# How does the compressibility fix the static kernel of the electron gas, and how does it scale?

## Question

In linear-response TDDFT the static kernel $f_{xc}(q,0)$ of the uniform electron gas is tied to the compressibility as $q\to0$. How is that relation derived, and what does it give at high and low density? Over what range of wave number and frequency does it control the response? If the compressibility turns negative, does the gas collapse? I would like numbers for lithium, treated as a uniform gas with $r_s$ = 3.25.

## Answer

The relation is the compressibility sum rule,

$$f_0\equiv\lim_{q\to0}f_{xc}(q,0)=\frac{d^2(ne_{xc})}{dn^2},\qquad K\equiv\frac{\kappa_0}{\kappa}=1+N(0)f_0,\qquad N(0)=\frac{k_F}{\pi^2}.\tag{1}$$

Here $n$ is the density, $e_{xc}$ the exchange-correlation energy per electron, and $N(0)$ the Fermi-level density of states per volume for both spins. The compressibilities $\kappa$ and $\kappa_0$ belong to the interacting and the free gas at the same density.

### Premises and derivation

Take a uniform, spin-unpolarised gas at zero temperature, with a parabolic band and a neutralising background. Formulas are in Hartree atomic units, so that

$$n=\frac{3}{4\pi r_s^3}=\frac{k_F^3}{3\pi^2},\qquad k_F=\frac{1}{\alpha r_s},\qquad \alpha=\left(\frac{4}{9\pi}\right)^{1/3},$$

with $\alpha$ = 0.521. The energy per electron is $e=t+e_{xc}$, where $t=3k_F^2/10$.

The second functional derivatives of the Kohn–Sham kinetic energy $T_s$, the Hartree energy and $E_{xc}$ are $-1/\chi_0$, $v=4\pi/q^2$ and $f_{xc}$, with $\chi_0$ the Lindhard function. Minimising the energy in a weak static potential, with the background held rigid, gives the response $\chi=\delta n/\delta v_{\rm ext}$:

$$-\frac{1}{\chi(q,0)}=-\frac{1}{\chi_0(q,0)}+\frac{4\pi}{q^2}+f_{xc}(q,0).\tag{2}$$

A density wave $\delta n=n_1\cos(\mathbf q\cdot\mathbf r)$ therefore changes $E_{xc}$ by $n_1^2f_{xc}(q,0)/4$ per volume.

The further premise is locality: as $q\to0$, $T_s$ and $E_{xc}$ tend to $\int nt\,d^3r$ and $\int ne_{xc}\,d^3r$, evaluated at the local density. Expand $ne_{xc}$ to second order in $\delta n$. The linear term averages to zero and $\cos^2$ averages to $1/2$, which leaves $(n_1^2/4)\,d^2(ne_{xc})/dn^2$. Equating the two expressions gives the first part of (1). The same step for $T_s$ gives

$$-\frac{1}{\chi_0(q\to0,0)}=\frac{d^2(nt)}{dn^2}=\frac{\pi^2}{k_F}=\frac{1}{N(0)}.$$

Define the compressibility with the background compressed along with the electrons, so that the system stays neutral. The pressure is $P=n^2\,de/dn$, and

$$\frac1\kappa=n\frac{dP}{dn}=n^2\frac{d^2(ne)}{dn^2}=n^2\left[\frac{1}{N(0)}+f_0\right].$$

Dividing by $1/\kappa_0=n^2/N(0)$ gives the second part of (1).

### Dimensional analysis

Restore units for a moment. The gas is specified by $\hbar$, the mass $m$, the density $n$ and the Coulomb strength $g=q_e^2/(4\pi\epsilon_0\epsilon_r)$, where $q_e$ is the elementary charge and $\epsilon_r$ the background permittivity. These supply a length $a=\hbar^2/(mg)$, an energy $g/a$ and one dimensionless number, $r_s=(3/4\pi n)^{1/3}/a$.

The kernel has the dimension energy times volume, as does $1/N(0)$. Hence $N(0)f_{xc}(q,\omega)$ is a function of three variables,

$$\lambda=\frac{\alpha r_s}{\pi}=\left(\frac{k_{TF}}{2k_F}\right)^2,\qquad x=\frac{q}{2k_F},\qquad s=\frac{\omega}{qv_F}.$$

In atomic units the Fermi velocity is $v_F=k_F$ and the Thomas–Fermi wave number obeys $k_{TF}^2=4\pi N(0)$. The sum rule sets $s=0$ and then $x\to0$, so $K$ is a function of $\lambda$ alone.

With $n\,d/dn=-(r_s/3)\,d/dr_s$ and $N(0)/n=3\alpha^2r_s^2$, equation (1) becomes

$$K=\frac{\alpha^2r_s^2}{3}\left(r_s^2\frac{d^2e}{dr_s^2}-2r_s\frac{de}{dr_s}\right).\tag{3}$$

This is linear in $e$, so each term of the energy contributes separately:

| Term in $e$ | Contribution to $K$ |
|---|---|
| $c\,r_s^{-p}$ | $\frac13p(p+3)\,\alpha^2c\,r_s^{2-p}$ |
| $A\ln r_s$ | $-\alpha^2A\,r_s^2$ |
| constant | $0$ |

The kinetic term has $p=2$ and $c=3/(10\alpha^2)$, and contributes 1. To compare densities, write the kernel as

$$f_0=-\frac{4\pi\gamma}{k_F^2},\qquad \gamma=\frac{1-K}{4\lambda}.\tag{4}$$

### Small $r_s$: exchange, then correlation

The Dirac exchange energy $e_x=-3k_F/(4\pi)=-3/(4\pi\alpha r_s)$ is a $p=1$ term. With exchange alone,

$$f_0=-\frac{\pi}{k_F^2},\qquad K=1-\frac{\alpha r_s}{\pi}=1-\lambda,\qquad \gamma=\frac14.\tag{5}$$

This $K$ changes sign at $r_s=\pi/\alpha$ = 6.03. There $1/\kappa$ passes through zero and $\kappa$ diverges, while $f_0$ stays finite.

For the next order use the Gell-Mann–Brueckner expansion $e_c=A\ln r_s+C+o(1)$ for $r_s\to0$, taken to be differentiable term by term. The constant $C$ drops out of (3). The logarithm comes from the ring sum

$$e_c^{\rm ring}=\frac1n\int\frac{d^3q}{(2\pi)^3}\int_0^\infty\frac{d\nu}{2\pi}\,\big[\ln(1+y)-y\big],\qquad y=-v\,\chi_0(q,i\nu).$$

For $q\ll k_F$ the Lindhard function gives $y=(k_{TF}^2/q^2)R(u)$, with $u=\nu/(qk_F)$ and $R(u)=1-u\arctan(1/u)$.

In the window $k_{TF}\ll q\ll k_F$ the bracket reduces to $-y^2/2$, and the $q$ integral is logarithmic. Below $k_{TF}$ the bracket grows no faster than $y$, so the integral converges there. Above $k_F$ the decay of $\chi_0$ cuts it off. Up to a constant,

$$e_c\simeq-\frac{k_Fk_{TF}^4}{8\pi^3n}\,\ln\frac{k_F}{k_{TF}}\int_0^\infty R^2\,du.$$

The prefactor $k_Fk_{TF}^4/(8\pi^3n)$ equals $6/\pi^3$, the logarithm is $-\frac12\ln(4\lambda)$, and the integral is $\pi(1-\ln2)/3$. Thus $A=b/\pi^2$ with $b=1-\ln2$ = 0.307, and

$$K=1-\lambda-b\lambda^2+o(\lambda^2),\qquad \gamma=\frac14\big[1+b\lambda+o(\lambda)\big].\tag{6}$$

Correlation makes the kernel more negative, by the fraction $b\lambda$ of its exchange value. Truncated after $\lambda^2$, equation (6) vanishes at $\lambda=(\sqrt{1+4b}-1)/(2b)$, or $r_s$ = 4.84. Its correlation term equals its exchange term at $\lambda=1/b$, or $r_s$ = 19.6.

### Large $r_s$: a sphere model

For low density, assume the equation of state of independent neutral spheres of radius $r_s$, each holding one electron in a uniform positive charge. The background sphere has the self-energy $3/(5r_s)$. An electron at distance $r$ from its centre has the potential energy $-3/(2r_s)+r^2/(2r_s^3)$, which is an oscillator of frequency $r_s^{-3/2}$. Adding the zero-point energy gives

$$e=-\frac{9}{10\,r_s}+\frac{3}{2\,r_s^{3/2}}.$$

The oscillator treatment presupposes an electron well inside its sphere, $\langle r^2\rangle/r_s^2=3/(2\sqrt{r_s})\ll1$. This $e$ includes the kinetic energy, so it enters (3) as it stands:

$$K=-\frac65\alpha^2r_s+\frac{27}{8}\alpha^2\sqrt{r_s},\qquad \gamma=\frac{3\pi\alpha}{10}-\frac{27\pi\alpha}{32\sqrt{r_s}}+\frac{\pi}{4\alpha r_s}.\tag{7}$$

The zero-point correction to $K$ is the fraction $45/(16\sqrt{r_s})$ of the electrostatic term. The two balance at $r_s=(45/16)^2$ = 7.91, and $K$ is negative beyond that.

The high-density truncations (5) and (6) are compared with the sphere model (7) in the plot of $K$ against $r_s$, each continued beyond the limit in which it was derived. The truncations start together from the free-gas value $K=1$ and separate as correlation softens the gas, while the sphere model misses that value because its premise fails at small $r_s$. All three are positive at the lithium value $r_s$ = 3.25 and turn negative at lower density, but they disagree on where: at $r_s$ = 6.03 with exchange alone, 4.84 through $\lambda^2$ and 7.91 in the sphere model.

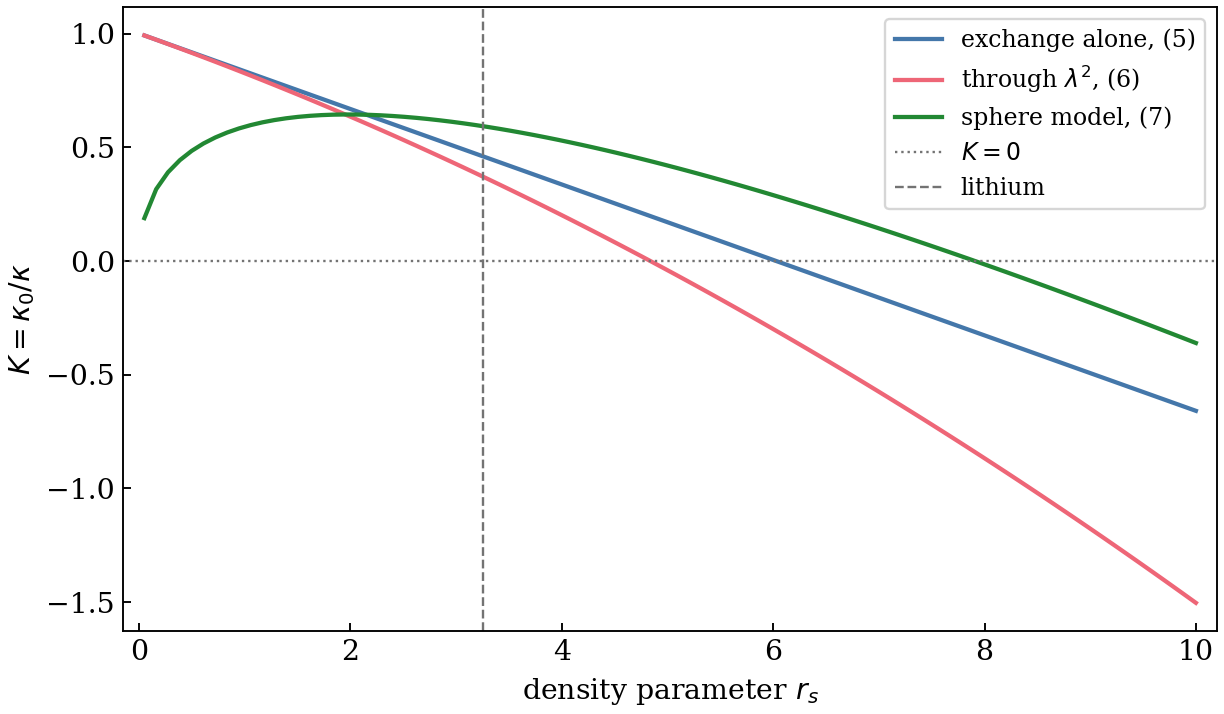

At both ends of the density range the leading part of $e_{xc}$ is proportional to $1/r_s$, so $f_0\propto-r_s^2\propto-n^{-2/3}$ in both. The coefficient $\gamma$ tends to $1/4$ at high density and to 0.491 in the dilute sphere model, a ratio of $6\pi\alpha/5$ = 1.96.

### Small and large $q$

The static Lindhard function is $\chi_0=-N(0)F(x)$, with

$$F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|=\begin{cases}1-\sum_{j\ge1}\dfrac{x^{2j}}{4j^2-1},&x<1,\\ \sum_{j\ge1}\dfrac{x^{-2j}}{4j^2-1},&x>1.\end{cases}$$

The series show that $F$ falls monotonically from 1 to 0. Multiplying (2) by $N(0)$ defines the stiffness against a density wave,

$$S(x)\equiv-\frac{N(0)}{\chi(q,0)}=\frac{\lambda}{x^2}+\frac{1}{F(x)}+N(0)f_{xc}(q,0).\tag{8}$$

A weak wave raises the energy when $S>0$. By the sum rule, $S=\lambda/x^2+K+o(1)$ as $x\to0$, which is positive at small enough $x$ for either sign of $K$. **A negative compressibility therefore causes no long-wavelength collapse on a rigid background.** The wave carries a Hartree energy that the neutral compression defining $\kappa$ lacks.

The sign of $K$ appears in the dielectric function, defined by $1/\varepsilon=1+v\chi$. From (8), $\varepsilon=S/(S-\lambda/x^2)$, and for $K\ne0$

$$k_s^2\equiv\lim_{q\to0}q^2\big[\varepsilon(q,0)-1\big]=\frac{k_{TF}^2}{K}=4\pi n^2\kappa.$$

Corrections in $q$ need a kernel at finite $q$. Assume the local-density model, $f_{xc}(q,0)=f_0$ for all $q$. Then

$$S=\frac{\lambda}{x^2}+K+\frac{x^2}{3}+O(x^4)\quad(x\ll1),\qquad S=3x^2+K-\frac85+O(x^{-2})\quad(x\gg1).$$

The Coulomb term leads at small $x$ and the kinetic term at large $x$. This model has three crossovers.

1. **Coulomb term against $K$.** They are equal in size at $x_1=\sqrt{\lambda/|K|}$, which is $q=k_s$ for $K>0$. With exchange alone, $x_1$ rises through 1 at $\lambda=1/2$, or $r_s$ = 3.01.

2. **Dispersion against $K$.** The denominator of $\varepsilon$ is $K+1/F-1$, so the compressibility controls screening for $x\ll x_2$, where $1/F(x_2)-1=|K|$. For small $|K|$, $x_2\simeq\sqrt{3|K|}$. This window closes at $K=0$, where $\varepsilon\simeq3\lambda/x^4$. For $K<0$ and $S>0$, $\varepsilon$ is negative below $x_2$ and has a pole at $x_2$, while $\chi$ stays finite.

3. **Kernel against Coulomb term.** The sum $v+f_0$ vanishes at $x_3=\sqrt{\lambda/(1-K)}=1/(2\sqrt\gamma)$ and is attractive beyond it. With exchange alone this is $q=2k_F$ at every density.

Since $1/F\ge1$, the model has $S\ge\lambda/x^2+K$ and is stable against weak charge-density waves at every $q$ when $K\ge0$. With exchange alone, $S=0$ requires $x>1$ and $\lambda=x^2/[(x^2-1)F(x)]$. The minimum of this expression is $\lambda$ = 10.6, at $x$ = 1.36. Held spin-unpolarised, the exchange model thus first becomes unstable against a weak charge-density wave at $r_s$ = 63.6 and at finite wave number, although its compressibility changes sign at 6.03.

### Small and large $\omega$

For $q\ll k_F$, $s>0$ and time dependence $e^{-i\omega t}$, the retarded Lindhard function is an average over the direction cosine $\mu$ on the Fermi surface:

$$\frac{\chi_0}{N(0)}=\frac12\int_{-1}^1\frac{\mu\,d\mu}{s-\mu+i0}=-1+\frac s2\ln\left|\frac{1+s}{1-s}\right|-\frac{i\pi s}{2}\,\Theta(1-s),$$

where $\Theta$ is the unit step. Its two regimes are

$$\frac{\chi_0}{N(0)}=-1-\frac{i\pi s}{2}+s^2+\dots\quad(s\ll1),\qquad \frac{\chi_0}{N(0)}=\frac{1}{3s^2}+\frac{1}{5s^4}+\dots\quad(s\gg1).$$

The replacement $\chi_0\to-N(0)$ behind (1) thus requires $\omega\ll qv_F$, and its leading correction is imaginary and linear in $\omega$. Taking $q\to0$ first gives $\chi_0\simeq nq^2/\omega^2$ instead. The two limits do not commute, and the crossover lies at $\omega=qv_F$.

### Numbers for the lithium setting

Model lithium as a uniform gas with $r_s$ = 3.25, the free-electron mass and $\epsilon_r=1$. All values below belong to this model:

- density $n$ = 4.69 × 10²² cm⁻³ and coupling $\lambda$ = 0.539;
- $k_F$ = 1.12 Å⁻¹ and $k_{TF}$ = 1.64 Å⁻¹;
- Fermi energy 4.74 eV and $N(0)$ = 0.0148 eV⁻¹ Å⁻³;
- free-gas modulus $1/\kappa_0$ = 23.8 GPa.

The sphere model has $\langle r^2\rangle/r_s^2$ = 0.832 at this density, so its premise is not met. The table uses the two high-density truncations, with the local-density kernel for the crossovers.

| Quantity | Exchange alone, (5) | Through $\lambda^2$, (6) |
|---|---|---|
| $K=\kappa_0/\kappa$ | 0.461 | 0.372 |
| $f_0$ (eV Å³) | −36.3 | −42.3 |
| $\gamma$ | $1/4$ | 0.291 |
| $1/\kappa$ (GPa) | 11.0 | 8.84 |
| $k_s$ (Å⁻¹) | 2.41 | 2.69 |
| $x_1$ | 1.08 | 1.20 |
| $x_2$ | 0.872 | 0.823 |
| $x_3$ | $1$ | 0.926 |

Both truncations give $0<K<1$: the gas is softer than the free gas and, within the local-density model, stable against weak charge-density waves at every $q$. The correlation term increases $|f_0|$ by 16.5% and lowers $1/\kappa$ by 19.3%. The second fraction is $\lambda/(1-\lambda)$ times the first, and is the larger here because $\lambda>1/2$. At $q/k_F$ = 0.1, the static regime requires $\hbar\omega\ll$ 0.949 eV.

### Rescaling to a doped semiconductor

Since $K$ depends on $r_s$ alone, the same results hold for conduction electrons in one isotropic parabolic valley, with the donors smeared into a uniform background. Assume a model semiconductor with $m/m_e$ = 0.1 and $\epsilon_r$ = 12. Its length unit is $a$ = 6.35 nm and its energy unit is $g/a$ = 18.9 meV.

At fixed $r_s$ the density scales as $(m/\epsilon_r)^3$, so this model reaches $r_s$ = 3.25, and the same two values of $K$, at 2.72 × 10¹⁶ cm⁻³. At a doping of 10¹⁷ cm⁻³ it has $r_s$ = 2.10, with $K$ = 0.651 from exchange alone and 0.614 through $\lambda^2$. Its compressibility turns negative below 4.25 × 10¹⁵ cm⁻³ in the first truncation and below 8.23 × 10¹⁵ cm⁻³ in the second.